\section*{Riccati form of decoupling and the angle bound on the wave operator}

\subsection*{Statement}

Let $H$ be a Hermitian operator on a space of finite dimension $n$. Let $P$ be an orthogonal projector of rank $d$, with $0<d<n$, and let $Q=1-P$. The spectra of $PHP$ and $QHQ$ are taken within the ranges of $P$ and $Q$, and $\|\cdot\|$ is the spectral norm. Eigenvalues are numbered in ascending order, $\lambda_1\le\dots\le\lambda_n$.

Let $S$ be a $d$-dimensional subspace with $HS\subseteq S$. The principal angles $\theta_k\in[0,\pi/2]$ between $S$ and the range of $P$ are defined by letting $\cos\theta_k$ be the singular values of $P$ as a map from $S$ to the range of $P$. If this map is invertible, its inverse is the wave operator $\Omega$, which satisfies $P\Omega=P$ (intermediate normalisation). Extended by $\Omega Q=0$, it reads $\Omega=P+\chi$ with $\chi=Q\Omega P$.

\textbf{(i)} The operator $\chi$ solves the Riccati equation
\begin{equation}
QHP+QHQ\,\chi-\chi\,PHP-\chi\,PHQ\,\chi=0 .
\label{eq:riccati}
\end{equation}

\textbf{(ii)} The $d$ eigenvalues of $(\chi^\dagger\chi)^{1/2}$ on the range of $P$, which are the singular values of $\chi$, equal $\tan\theta_k$.

\textbf{(iii)} Let $a$ be the largest eigenvalue of $PHP$ and $b$ the smallest of $QHQ$, with $D=b-a>0$. Let $S$ belong to the $d$ lowest eigenvalues of $H$. Then $\Omega$ exists, $\theta_{\max}<\pi/4$, and
\begin{equation}
\tan 2\theta_{\max}\le\frac{2\|QHP\|}{D}.
\label{eq:bound}
\end{equation}

The subspace in (iii) is unique, because the Courant--Fischer theorem, with the ranges of $P$ and $Q$ as trial spaces, gives
\begin{equation}
\lambda_d\le a<b\le\lambda_{d+1}.
\label{eq:gap}
\end{equation}

\subsection*{Model: $d^9$ and $d^{10}\underline{L}$ in a CuO$_4$ unit}

Consider one hole in a model CuO$_4$ unit of a copper-oxide memory layer. The range of $P$ holds the $d^9$ states, with the hole in $d_{x^2-y^2}$ or $d_{3z^2-r^2}$. The range of $Q$ holds the $d^{10}\underline{L}$ states $L_x$ and $L_y$, each a normalised combination of the two oxygen $\sigma$ orbitals on one axis. The basis is orthonormal. The angular factors of the $d$ orbitals are $\pm\sqrt3/2$ on the $x$ and $y$ axes for $d_{x^2-y^2}$ and $-1/2$ on both for $d_{3z^2-r^2}$. Two oxygens per axis contribute a factor $\sqrt2$, so that
\begin{equation}
QHP=\frac{1}{\sqrt2}\left(\begin{array}{cc}\sqrt3\,V_x&-V_x\\-\sqrt3\,V_y&-V_y\end{array}\right),\quad
PHP=\left(\begin{array}{cc}0&0\\0&\varepsilon\end{array}\right),\quad
QHQ=\left(\begin{array}{cc}\Delta_L&\tau\\ \tau&\Delta_L\end{array}\right).
\label{eq:model}
\end{equation}
All parameters are assumed: hopping strengths $V_x=$ 1.3 eV and $V_y=$ 1.1 eV, $d$-level splitting $\varepsilon=$ 0.8 eV, ligand energy $\Delta_L=$ 3.0 eV and ligand coupling $\tau=$ 0.5 eV.

The gap is $D=\Delta_L-\tau-\varepsilon=$ 1.70 eV, and $\|QHP\|=$ 2.10 eV. Diagonalisation gives principal angles of 29.6 and 20.6 degrees. The bound (\ref{eq:bound}) gives $\theta_{\max}\le$ 34.0 degrees. A normalised state in $S$ has $d^{10}\underline{L}$ weight at most $\sin^2\theta_{\max}=$ 0.244; the bound alone limits this weight to 0.312.

Both principal angles fall as the ligand energy rises, and the larger one stays below the bound, which itself remains below $\pi/4$. The figure shows the two angles and the bound (\ref{eq:bound}) as functions of $\Delta_L$, with $V_x=$ 1.3 eV, $V_y=$ 1.1 eV, $\varepsilon=$ 0.8 eV and $\tau=$ 0.5 eV held fixed.

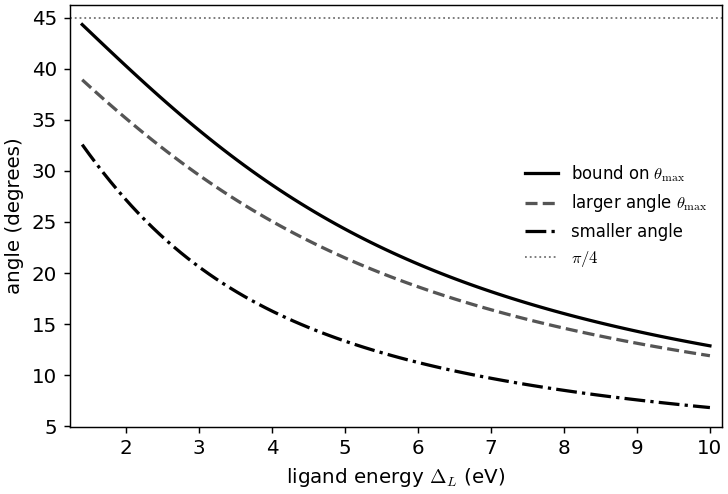

\subsection*{First derivation: invariance and singular vectors}

\textbf{Riccati equation.} Suppose that $\Omega$ exists. Since $S$ is invariant, $H\Omega=\Omega H_{\mathrm{eff}}$ for some operator $H_{\mathrm{eff}}$ on the range of $P$. Projection with $P$ gives
\begin{equation}
H_{\mathrm{eff}}=PH\Omega=PHP+PHQ\,\chi .
\label{eq:heff}
\end{equation}
Projection with $Q$ gives $QHP+QHQ\chi=\chi H_{\mathrm{eff}}$. Inserting (\ref{eq:heff}) yields (\ref{eq:riccati}).

\textbf{Singular values.} Since $\Omega^\dagger\Omega=P+\chi^\dagger\chi$, the operator $\Omega(P+\chi^\dagger\chi)^{-1/2}$, with the inverse taken on the range of $P$, maps that range isometrically onto $S$. Its $P$ component is $(P+\chi^\dagger\chi)^{-1/2}$. A singular value $t$ of $\chi$ therefore belongs to $\cos\theta=(1+t^2)^{-1/2}$, hence $t=\tan\theta$.

\textbf{Pair relation.} Take $t>0$ and unit vectors $u$ in the range of $P$ and $v$ in that of $Q$ with $\chi u=tv$ and $\chi^\dagger v=tu$. Define
\begin{equation}
w=\langle v|H|u\rangle,\qquad
\delta=\langle v|H|v\rangle-\langle u|H|u\rangle\ge b-a=D .
\label{eq:pairdef}
\end{equation}
The matrix element of (\ref{eq:riccati}) between $v$ and $u$ is
\begin{equation}
w+t\,\delta-t^2w^*=0 .
\label{eq:pair}
\end{equation}
Its imaginary part is $(1+t^2)\,\mathrm{Im}\,w=0$, so $w$ is real and $(1-t^2)w=-t\delta$. The value $t=1$ would require $\delta=0$ and is excluded by $\delta\ge D>0$.

\textbf{Existence and selection of the branch.} For $0\le g\le1$ let
\begin{equation}
H(g)=PHP+QHQ+g\,(PHQ+QHP).
\label{eq:path}
\end{equation}
Its diagonal blocks do not depend on $g$, so (\ref{eq:gap}) holds along the whole path. The projector $\Pi(g)$ onto the $d$ lowest eigenvectors is a contour integral of the resolvent around the eigenvalues below the gap, and is continuous in $g$. Hence $\sigma(g)=\|Q\Pi(g)\|=\sin\theta_{\max}(g)$ is continuous, with $\sigma(0)=0$.

If $\sigma(1)\ge1/\sqrt2$, some $g$ would give $\sigma(g)=1/\sqrt2$. There all $\cos\theta_k\ge1/\sqrt2$, so $\Omega$ would exist and $\chi$ would have the singular value $1$. The pair relation for $H(g)$ excludes this. Therefore $\sigma(1)<1/\sqrt2$: the wave operator of $H$ exists and every $t<1$.

\textbf{Bound.} With $t=\tan\theta<1$ the pair relation becomes
\begin{equation}
\tan2\theta=\frac{2t}{1-t^2}=-\frac{2w}{\delta}=\frac{2|w|}{\delta}\le\frac{2\|QHP\|}{D}.
\label{eq:final}
\end{equation}
For $t=0$ the bound holds trivially. Choosing the largest $t$ proves (\ref{eq:bound}). If $n=2$ and $d=1$, then $|w|=\|QHP\|$ and $\delta=D$ whenever $t>0$, so equality holds.

\subsection*{Second derivation: minimum of the trace}

\textbf{Paired bases.} Let $S$ belong to the $d$ lowest eigenvalues. By Ky Fan's theorem, $S$ minimises the sum $\sum_k\langle s_k|H|s_k\rangle$ over orthonormal sets of $d$ vectors. The singular value decomposition of $P$ as a map from $S$ supplies orthonormal bases $u_k$ of the range of $P$ and $s_k$ of $S$ with $Ps_k=\cos\theta_k\,u_k$. Thus
\begin{equation}
s_k=\cos\theta_k\,u_k+\sin\theta_k\,v_k ,
\label{eq:cs}
\end{equation}
with unit vectors $v_k$ in the range of $Q$ wherever $\sin\theta_k\neq0$. Orthonormality of the $s_k$ and $u_k$ makes these $v_k$ orthonormal.

\textbf{Bound.} Fix $k$ with $\sin\theta_k\ne0$ and replace $s_k$ by $\cos\varphi\,u_k+\sin\varphi\,v_k$. This vector remains orthogonal to the other $s_j$. With $w_k$ and $\delta_k$ formed from $u_k,v_k$ as in (\ref{eq:pairdef}), the trace changes through
\begin{equation}
E_k(\varphi)=\mathrm{const}-\frac{\delta_k}{2}\cos2\varphi+\mathrm{Re}\,w_k\,\sin2\varphi .
\label{eq:energy}
\end{equation}
Since $\delta_k\ge D>0$, the minimum lies where
\begin{equation}
(\cos2\varphi,\sin2\varphi)=\frac{(\delta_k,\,-2\,\mathrm{Re}\,w_k)}{\sqrt{\delta_k^2+4(\mathrm{Re}\,w_k)^2}} .
\label{eq:minimum}
\end{equation}
The minimising property of $S$ places $\varphi=\theta_k$ there. Hence $\cos2\theta_k>0$, so $\theta_k<\pi/4$, and
\begin{equation}
\tan2\theta_k=-\frac{2\,\mathrm{Re}\,w_k}{\delta_k}\le\frac{2\|QHP\|}{D}.
\end{equation}
Angles $\theta_k=0$ satisfy the bound trivially, which proves (iii).

\textbf{Singular values.} All $\cos\theta_k$ are positive, so $\Omega$ exists. Division of (\ref{eq:cs}) by $\cos\theta_k$ gives $\Omega u_k=u_k+\tan\theta_k\,v_k$, hence $\chi u_k=\tan\theta_k\,v_k$, with $\chi u_k=0$ if $\theta_k=0$. This is a singular value decomposition of $\chi$ and proves (ii).

\textbf{Riccati equation.} Let $s\in S$ and $r\perp S$ be unit vectors. Complete $s$ to an orthonormal basis of $S$ and replace it by $\cos\varphi\,s+e^{i\alpha}\sin\varphi\,r$. The derivative of the trace at $\varphi=0$ is $2\,\mathrm{Re}(e^{i\alpha}\langle s|H|r\rangle)$. It vanishes for every $\alpha$, so $\langle r|H|s\rangle=0$.

The vectors of $S$ are $p+\chi p$, with $p$ in the range of $P$. The vectors $q-\chi^\dagger q$, with $q$ in the range of $Q$, are orthogonal to them and span $n-d$ dimensions, so they form the orthogonal complement of $S$. The stationarity condition is therefore
\begin{equation}
(Q-\chi)\,H\,(P+\chi)=0 .
\end{equation}
Expansion with $\chi=Q\chi P$ gives (\ref{eq:riccati}), which proves (i) for this $S$.

\subsection*{What each route assumes}

\textbf{First route.} Parts (i) and (ii) use the invariance of $S$ and the invertibility of $P$ on $S$. They need neither a gap nor a choice of the lowest eigenvalues, and their algebra does not use the Hermiticity of $H$. Part (iii) adds Hermiticity, $D>0$, the choice of the $d$ lowest eigenvalues and the continuity of their projector along (\ref{eq:path}). Existence of $\Omega$ is then a conclusion.

\textbf{Second route.} Hermiticity, $D>0$ and the choice of the $d$ lowest eigenvalues enter from the start, through Ky Fan's theorem and the sign of $\delta_k$. No path in $g$ is needed, and existence of $\Omega$ follows from the minimum. As written, this route proves (i) and (ii) for the lowest subspace, whereas the first proves them for every invariant $S$ on which $P$ is invertible.